How high in energy lies the geminal that gives helium its short-range correlation? Neither curve of panel (a) plots that energy, but the projected and the mean energy each lead to it.

The wavefunction is $\Psi=\Psi_0+c\,G$. Here $\Psi_0$ is the normalised CI ground state in products of s orbitals ($L=0$), with its coefficients frozen. $G$ is a Slater-type geminal, $(1-e^{-\gamma r_{12}})/\gamma$ with $\gamma=1\ \text{bohr}^{-1}$, acting on the Hartree–Fock pair and made orthogonal to those products. One number has to come from outside the figure: $N=\langle G|G\rangle=0.0107\ \text{bohr}^2$. The target is

$$A=\frac{\langle G|H|G\rangle}{N}-E,$$

the height of the normalised geminal above the lower eigenvalue $E$ of this two-state problem.

**From the projected energy.** The dashed line is $c\,w$, with $w=\langle\Psi_0|H|G\rangle$, so it knows only the coupling. The height enters through the place where the line meets the mean. There $\langle G|H-E|\Psi\rangle=0$, which gives

$$A=-\frac{w}{c_*N}.$$

Read $w$ from the dashed line at $c=1$: $-46\pm1\ \text{m}E_h\,\text{bohr}$. Read $c_*$ below the diamond, to $\pm0.01\ \text{bohr}^{-1}$.

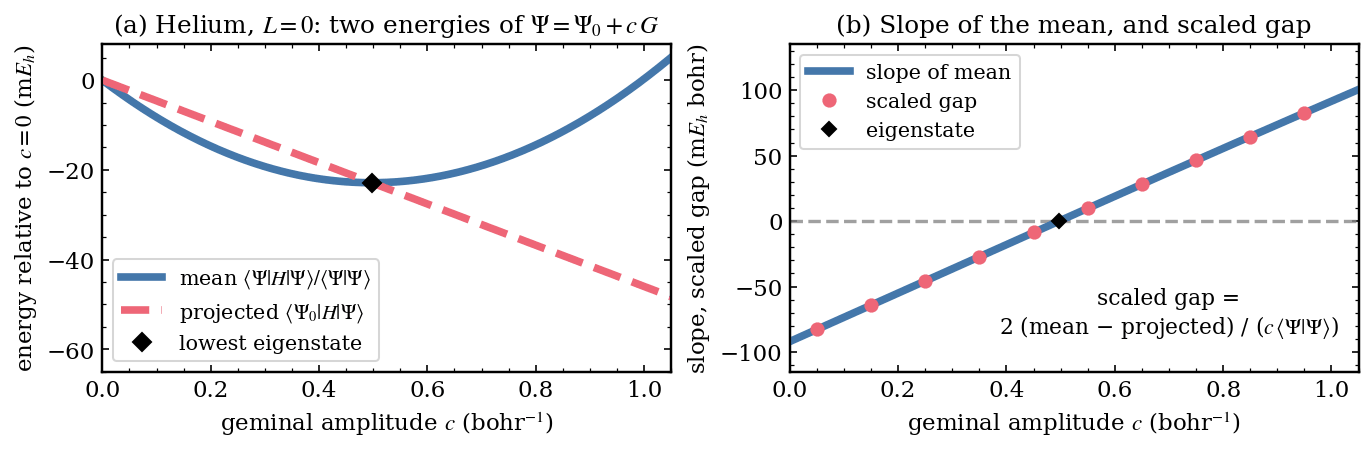

With your $c_*$, the quotient is $A\approx8.6\ E_h$. The two reading errors, about 2% each, combine to 3%, or $\pm0.3\ E_h$.

**From the mean energy.** At the minimum, the second derivative of the mean is $2NA/\langle\Psi|\Psi\rangle$, and the norm in the denominator exceeds 1 by only 0.3%. This curvature is the steepness of the blue line in panel (b). Between $c=0$ and $c=1$ that line climbs by $183\pm4\ \text{m}E_h\,\text{bohr}$, hence

$$A\approx\frac{183}{2\times0.0107}\ \text{m}E_h\approx8.6\pm0.2\ E_h.$$

The line's slight bend changes this by less than the reading error.

A crossing point and a curvature thus return the same matrix element. They must: for an eigenstate, the condition that places the crossing also balances the coupling against the stiffness of the mean. The agreement tests the readings, while an error in $N$ would shift both results alike.

**What the height means.** Adding $E=-2.90\ E_h$ puts the energy expectation value of the normalised geminal at about $+5.7\ E_h$, well above zero, the energy of a bare nucleus with both electrons removed and at rest. A function that on its own lies above complete ionisation still deepens the bound state by the depth of the blue minimum. It can do so because its admixture is small: multiplying both sides of the crossing condition by $c_*^2N$ gives

$$c_*^2N\,A=-c_*w,$$

so the geminal's weight relative to $\Psi_0$, times its height, equals the energy gained. That weight is below 0.3%.